# Name the move between two wavefunctions

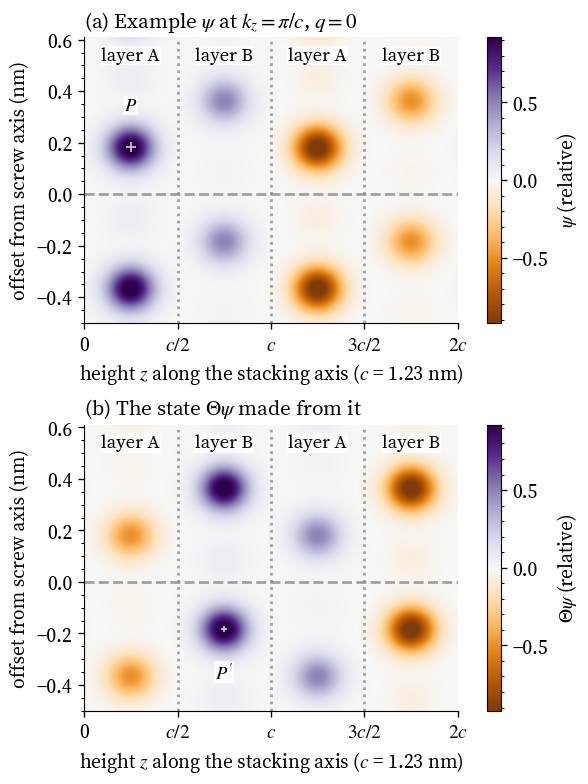

Panel (a) shows an example wavefunction $\psi$ for a crystal stacked like 2H MoS₂, with two layers per period $c$. It is built from smooth spots to display the symmetry and is not a computed MoS₂ orbital. The slice contains the screw axis (dashed), and the pattern repeats every $2c$ in height.

One operation, $\Theta$, turns panel (a) into panel (b). Which is it?

1. A rise by $c/2$.
2. A half-turn about the screw axis and a rise by $c/2$.
3. A half-turn about the screw axis and a descent by $c/2$.

Each candidate also includes complex conjugation, which leaves no trace here because $\psi$ is real. Decide from the rows and colours of the strong spots, then predict what a second use of $\Theta$ would draw.

## The line of reasoning

**Rows.** Compare the offsets of the strong spots in the two panels. They have changed sign, as a half-turn requires in this slice. A rise alone would have kept them, so candidate 1 is out.

**Colours.** Look at the strong spots between $c/2$ and $c$ in panel (b). A rise brings them from the layer below, a descent from the layer above. In panel (a) those two layers have opposite colours, and only the lower one matches. The answer is candidate 2, which carries $P$ to $P'$.

**Second use.** Move $P'$ by the same rule. The two half-turns cancel and the two rises add up, so the spot lands one full period above $P$, still purple. Now find that place in panel (a) and compare colours. The same mismatch occurs at every spot, so

$$\Theta^2\psi=-\psi .$$

The minus sign is the Bloch phase for one period, $e^{-ik_zc}$, which every state at $k_z=\pi/c$ shares.

## What the colours say about energy

Do $\psi$ and $\Theta\psi$ overlap? Multiply the panels spot by spot over one period, from $0$ to $c$. Call the strong amplitude $1$ and the weak one $w$. In layer A the colours disagree, giving $-w$; in layer B they agree, giving $+w$:

$$-w+w=0 .$$

The states are orthogonal, whatever the value of $w$.

Does every state at $k_z=\pi/c$ gain a partner, even a complex one? Here conjugation matters. Suppose $\Theta\psi$ were just $\lambda\psi$, with $\lambda$ a number. A second use conjugates $\lambda$, giving

$$\Theta^2\psi=\lambda^*\lambda\,\psi=|\lambda|^2\psi .$$

But $|\lambda|^2$ cannot be $-1$, so $\Theta\psi$ is always a different state. Without magnetism or spin-orbit coupling, it has the same energy as $\psi$. Every level here therefore contains at least two orbital states, even before spin is counted.

Now repeat the spot sum for $k_z=0$, where the colours do not reverse from one period to the next. With the same spot strengths and every spot purple, both products are positive and the sum is $2w$. Orthogonality is no longer guaranteed, and a level may be single.